# Area scaling of lifetime for a bent Weibull distribution

A block of ring oscillators and a full processor can share the same gate stack and still have different breakdown lifetimes, because the processor contains more gate area. If the Weibull plot of the block is straight, one slope converts one lifetime into the other. If the plot is bent, the conversion can be written as an integral over the local slope. This tutorial derives that integral, applies it to a two-layer stack whose bend follows from stated premises, and projects a block lifetime to a processor.

## 1. Premises and conventions

The area $A$ is the total gate area under stress, not the footprint of the circuit. The block has area $A_1$ and the processor has area $A_2$. Their ratio is

$$r=\frac{A_2}{A_1}.$$

The derivation uses four premises.

1. **Identical elements.** Both areas consist of whole numbers of equal area elements. Every element has the same stack and sees the same stress, so every element has the same breakdown time distribution.
2. **Independence.** The breakdown times of different elements are statistically independent.
3. **First breakdown counts.** A block or a processor has failed when the first of its elements has broken down.
4. **Smooth, rising distribution.** Over the range of times used, the failed fraction lies strictly between 0 and 1. It is continuously differentiable and has a positive derivative with respect to time.

Let $F(t;A)$ be the fraction of circuits of area $A$ that have failed by time $t$. The surviving fraction is $S=1-F$, and the cumulative hazard is

$$H(t;A)=-\ln S(t;A).$$

The **weibit** is the logarithm of the cumulative hazard:

$$W(t;A)=\ln H(t;A)=\ln\{-\ln[1-F(t;A)]\}.$$

All logarithms are natural. Inside a logarithm, $t$ stands for time divided by a fixed unit of time. That unit cancels in every lifetime ratio.

The **local slope** of the block's Weibull plot is

$$b=\frac{dW(t;A_1)}{d\ln t}.$$

By premise 4, $W(t;A_1)$ rises strictly with $t$, so each weibit in the range belongs to one time. The slope can therefore be written as a function $b(W)$ of the block's weibit. This is the form needed below.

## 2. Area shifts the Weibull plot vertically

Let $s(t)$ be the probability that one element survives to time $t$. A circuit with $k$ elements survives only if all of them survive. Independence turns this joint probability into a product:

$$S=s(t)^k.$$

Let the block have $k_1$ elements and the processor $k_2$. Since the elements have equal area, $k_2/k_1=r$. Then

$$S(t;A_2)=s(t)^{k_2}=\left[s(t)^{k_1}\right]^{k_2/k_1}=S(t;A_1)^r.$$

Taking the negative logarithm gives

$$H(t;A_2)=r\,H(t;A_1).$$

A second logarithm gives the shift

$$W(t;A_2)=W(t;A_1)+\ln r. \tag{1}$$

No Weibull distribution was assumed. Equation (1) moves the whole curve vertically by the same amount at every time, whether the curve is straight or bent.

## 3. From a vertical shift to a lifetime ratio

Choose a target failed fraction $F_0$. Its weibit is

$$W_0=\ln[-\ln(1-F_0)].$$

Let $t_1$ be the time at which the block population reaches this weibit, and $t_2$ the time at which the processor population reaches it:

$$W(t_1;A_1)=W_0,\qquad W(t_2;A_2)=W_0.$$

Evaluate equation (1) at $t_2$ and solve for the block's weibit:

$$W(t_2;A_1)=W_0-\ln r. \tag{2}$$

Both lifetimes are now points on the **same** curve, that of the block. The block reaches $W_0$ at $t_1$ and $W_0-\ln r$ at $t_2$.

Because $b>0$, the definition of the slope can be inverted along this curve:

$$d\ln t=\frac{dW}{b(W)}.$$

Integrate from the point at $t_2$ to the point at $t_1$:

$$\ln t_1-\ln t_2=\int_{W_0-\ln r}^{W_0}\frac{dW}{b(W)}.$$

Changing the sign and exponentiating gives the result:

$$\boxed{\frac{t_2}{t_1}=\exp\left[-\int_{W_0-\ln(A_2/A_1)}^{W_0}\frac{dW}{b(W)}\right]} \tag{3}$$

For $r>1$ the integral is positive and the larger circuit has the shorter lifetime. For $r<1$ the lower limit lies above the upper one, the integral is negative, and the ratio exceeds 1.

## 4. What the integral says

### The straight plot

If $b$ is constant over the interval, the integral equals $\ln r/b$, and

$$\frac{t_2}{t_1}=r^{-1/b}.$$

This is the area law of a Weibull distribution with shape parameter $b$.

### The effective slope

For a bent plot, define $b_{\mathrm{eff}}$ by

$$\frac{1}{b_{\mathrm{eff}}}=\frac{1}{\ln r}\int_{W_0-\ln r}^{W_0}\frac{dW}{b(W)}. \tag{4}$$

Equation (3) then takes the familiar form $t_2/t_1=r^{-1/b_{\mathrm{eff}}}$. The effective slope is the harmonic mean of the local slope over the weibit interval. It depends on $r$ and $W_0$ through the limits.

### Bounds from the end slopes

Let $r>1$, and let $b(W)$ fall strictly as $W$ rises. The plot is then steeper at low failed fractions. Inside the interval,

$$b(W_0)<b(W)<b(W_0-\ln r).$$

Taking reciprocals reverses the order. Integrating and using equation (3) gives

$$r^{-1/b(W_0)}<\frac{t_2}{t_1}<r^{-1/b(W_0-\ln r)}. \tag{5}$$

A straight line drawn with the slope at $W_0$ therefore predicts too short a processor lifetime for this direction of bend. If $b$ rises with $W$, both inequalities reverse.

### The cost of more area

Differentiate the logarithm of equation (3) with respect to $\ln r$ at fixed $W_0$. The variable appears only in the lower limit, so

$$\frac{d\ln(t_2/t_1)}{d\ln r}=-\frac{1}{b(W_0-\ln r)}.$$

The lifetime cost of a further small increase in area is set by the slope at the lower end of the interval.

### Which circuit supplied the slope?

The slope in equation (3) belongs to the block. Let $b_2(W)$ be the slope of the processor's plot, as a function of the processor's own weibit. By equation (1), a processor weibit $W'$ corresponds at the same time to a block weibit $W'-\ln r$. The shift does not depend on time, so

$$b_2(W')=b(W'-\ln r).$$

Substituting $W=W'-\ln r$ in the integral gives

$$\int_{W_0-\ln r}^{W_0}\frac{dW}{b(W)}=\int_{W_0}^{W_0+\ln r}\frac{dW'}{b_2(W')}.$$

With processor data, the integration interval thus lies above $W_0$. With block data, it lies below.

### How far down the block data must reach

By the survival law of Section 2, the failed fraction of blocks at $t_2$ is

$$F_*=1-(1-F_0)^{1/r}. \tag{6}$$

If $M$ independent blocks are tested, the expected number failed by $t_2$ is $MF_*$. One expected failure therefore requires $M=1/F_*$ blocks.

### A common acceleration factor

Suppose a change of operating condition multiplies every breakdown time by the same factor $a$. The new hazard at time $t$ is the old hazard at $t/a$. On a plot against $\ln t$, the curve moves horizontally by $\ln a$. Its slope at a given weibit is unchanged, so the ratio in equation (3) is unchanged too.

## 5. A two-layer stack that bends the plot

A model now supplies $b(W)$. The gate stack has an interfacial layer and a high-k layer. The block's gate area is divided into $N$ equal columns, each passing through both layers. A column breaks down when both of its layers have been breached. A breach is permanent.

Introduce the scaled time variable

$$v=\left(\frac{t}{\tau}\right)^n,\qquad n>0,\quad \tau>0.$$

The following assumptions define the model.

- In a column with rate factor $\kappa$, the interfacial layer has been breached with probability $1-e^{-\kappa v}$.
- The rate factors are drawn independently for each column from the density $e^{-\kappa}$, with $\kappa\ge0$.
- The high-k layer has been breached with probability $1-e^{-qv}$, independently of the interfacial layer and of $\kappa$.
- Columns are independent. The limit $N\to\infty$ is taken with $C=Nq$ fixed.

### The hazard of the block

Averaging over the rate factor gives the probability that the interfacial layer of a column has been breached:

$$\int_0^\infty e^{-\kappa}\left(1-e^{-\kappa v}\right)d\kappa
=1-\frac{1}{1+v}=\frac{v}{1+v}.$$

The probability that both layers have been breached is

$$p=\left(1-e^{-qv}\right)\frac{v}{1+v}.$$

All $N$ columns must survive, so $H=-N\ln(1-p)$. With $q=C/N$ and fixed $v$, the high-k probability obeys $N(1-e^{-Cv/N})\to Cv$. Thus $p\to0$ while $Np\to Cv^2/(1+v)$. Since $-\ln(1-p)/p\to1$ as $p\to0$, the limiting hazard is

$$H(t;A_1)=C\frac{v^2}{1+v}. \tag{7}$$

The processor has $rN$ columns with the same $q$. Its hazard is $r$ times this expression, in agreement with Section 2.

### The local slope

Because $\ln v=n\ln(t/\tau)$, a derivative with respect to $\ln t$ is $n$ times a derivative with respect to $\ln v$. Equation (7) gives

$$b=n\frac{d}{d\ln v}\left[2\ln v-\ln(1+v)\right]
=n\left(2-\frac{v}{1+v}\right)=n\frac{2+v}{1+v}. \tag{8}$$

At early times $v\to0$ and $b\to2n$: both layers contribute their growth exponent. At late times $v\to\infty$ and $b\to n$: the interfacial probability has saturated, and the high-k layer alone sets the growth.

### The slope as a function of weibit

Equation (3) needs $b(W)$ rather than $b(v)$. Define

$$h=\frac{H}{C}=e^{W-\ln C}=\frac{v^2}{1+v}.$$

Adding 4 completes a square:

$$h+4=\frac{v^2+4v+4}{1+v}=\frac{(v+2)^2}{1+v}.$$

Division and a positive square root give

$$\sqrt{\frac{h}{h+4}}=\frac{v}{v+2}.$$

Adding 1 to both sides produces $2(v+1)/(v+2)$ on the right. By equation (8), this equals $2n/b$. Hence

$$\frac{1}{b(W)}=\frac{1}{2n}\left[1+\sqrt{\frac{h}{h+4}}\right],\qquad h=e^{W-\ln C}. \tag{9}$$

The square root rises with $h$, so $b$ falls as $W$ rises. The bounds (5) apply.

### The integral in closed form

Let $h_0=e^{W_0}/C$. At the lower limit of equation (3), $h=h_0/r$. The constant term in equation (9) contributes $\ln r/(2n)$.

For the other term, use $dW=dh/h$:

$$\int\sqrt{\frac{h}{h+4}}\,dW=\int\frac{dh}{\sqrt{h(h+4)}}.$$

Set $h=4\sinh^2y$ with $y>0$. Then $dh=8\sinh y\cosh y\,dy$, and the denominator is $4\sinh y\cosh y$. The integrand becomes 2, so the integral is $2y$, with

$$y(h)=\operatorname{arsinh}\frac{\sqrt h}{2}.$$

Inserting the limits and the prefactor $1/(2n)$ gives

$$\int_{W_0-\ln r}^{W_0}\frac{dW}{b(W)}
=\frac{\ln r}{2n}+\frac{y(h_0)-y(h_0/r)}{n}.$$

The lifetime ratio of the two-layer model is therefore

$$\frac{t_2}{t_1}=r^{-1/(2n)}
\exp\left[-\frac{y(h_0)-y(h_0/r)}{n}\right]. \tag{10}$$

### A check without the slope integral

The same ratio follows from the times themselves. The definition of $y$ gives $\sqrt{h/(h+4)}=\tanh y$, so $\tanh y=v/(v+2)$. Solving for $v$,

$$v=\frac{2\tanh y}{1-\tanh y}
=\frac{2\sinh y}{\cosh y-\sinh y}=2e^y\sinh y=\sqrt h\,e^y.$$

Time is proportional to $v^{1/n}$. Taking the ratio of the values at $h_0/r$ and $h_0$ gives

$$\frac{t_2}{t_1}
=\left[\frac{\sqrt{h_0/r}\;e^{y(h_0/r)}}{\sqrt{h_0}\;e^{y(h_0)}}\right]^{1/n},$$

which is equation (10).

## 6. Illustration: from ring oscillator block to processor

A ring oscillator test block has a gate area of 10⁻⁴ cm². The processor has a gate area of 0.1 cm², made with the same two-layer stack and subject to the same stress per element. The target failed fraction is 0.01. In this made-up exercise, the block population reaches that fraction at 10⁶ s.

The model parameters are an assumed growth exponent $n$ of 1.2 and an assumed hazard scale $C$ of 10⁻³ for the block. The lifetimes below are results of this model.

**Step 1: find the weibit interval.** The area ratio is 1000, so $\ln r$ is 6.91. The target weibit $W_0$ is −4.60. The block curve must be followed down to a weibit of −11.5.

**Step 2: find the end slopes.** The scaled hazard $h_0$ is 10.1, and its value at the lower limit is 0.0101. Equation (9) gives a slope of 1.30 at the target weibit and 2.29 at the lower end.

**Step 3: evaluate the integral.** Its value is 3.87. Equation (4) gives an effective slope of 1.78, and equation (10) gives a lifetime ratio of 0.0208.

**Step 4: convert the lifetime.** Multiplying the block lifetime by this ratio gives the processor lifetime. The two straight-line estimates use the end slopes from Step 2.

| Method | Processor lifetime in s |
|---|---:|
| Straight line with slope at the target weibit | 4930 |
| Integral over the bent plot | 2.08 × 10⁴ |
| Straight line with slope at the lower end | 4.87 × 10⁴ |

The bent-plot result lies between the two estimates, as equation (5) requires. It is 4.23 times the lifetime obtained from the slope at the target weibit.

The processor lifetime $t_2$ is plotted against the processor's gate area $A_2$ for the three methods, with the block area fixed at 10⁻⁴ cm², the block lifetime at 10⁶ s, the target failed fraction at 0.01, $n$ at 1.2 and $C$ at 10⁻³. All three curves start from the block lifetime at $A_2=A_1$, and for larger areas the bent-plot result stays between the two straight-line estimates. Its curve flattens as the area grows, because the slope at the lower end of the weibit interval rises.

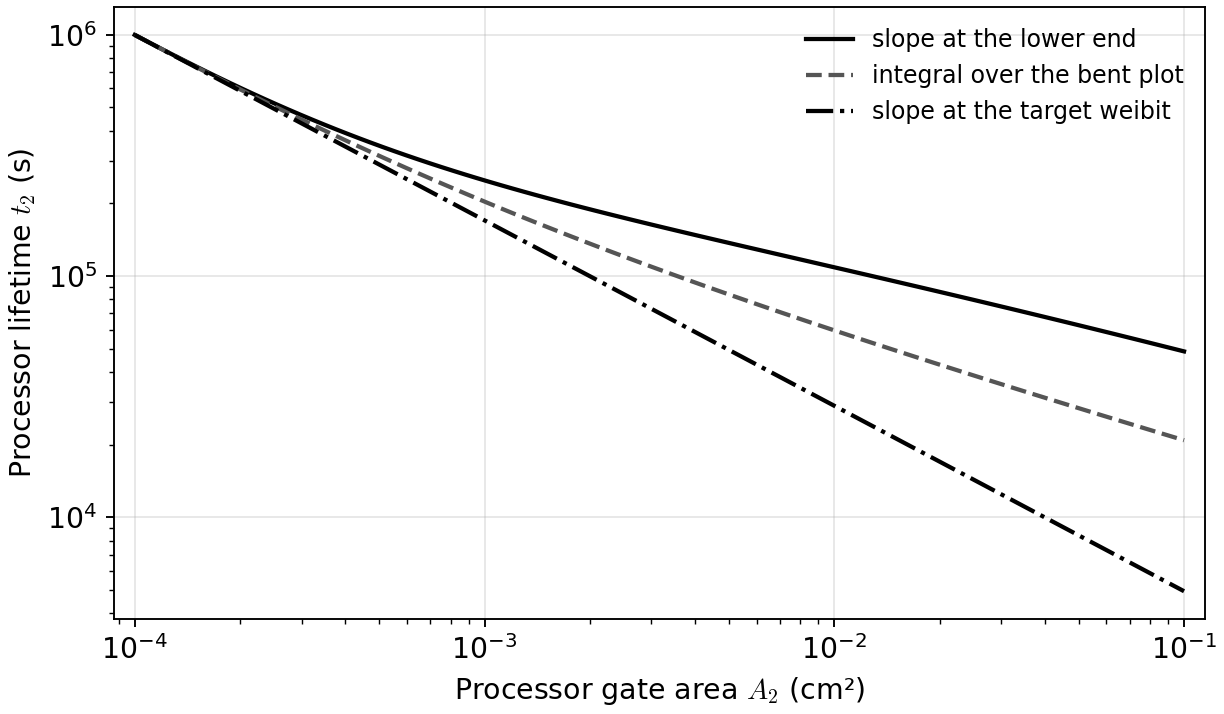

By equation (6), the failed fraction of blocks at the processor lifetime is 1.01 × 10⁻⁵. One expected block failure by that time requires a test of about 9.95 × 10⁴ blocks. For the stated inputs, the projected time at which the processor population reaches the target failed fraction is 2.08 × 10⁴ s.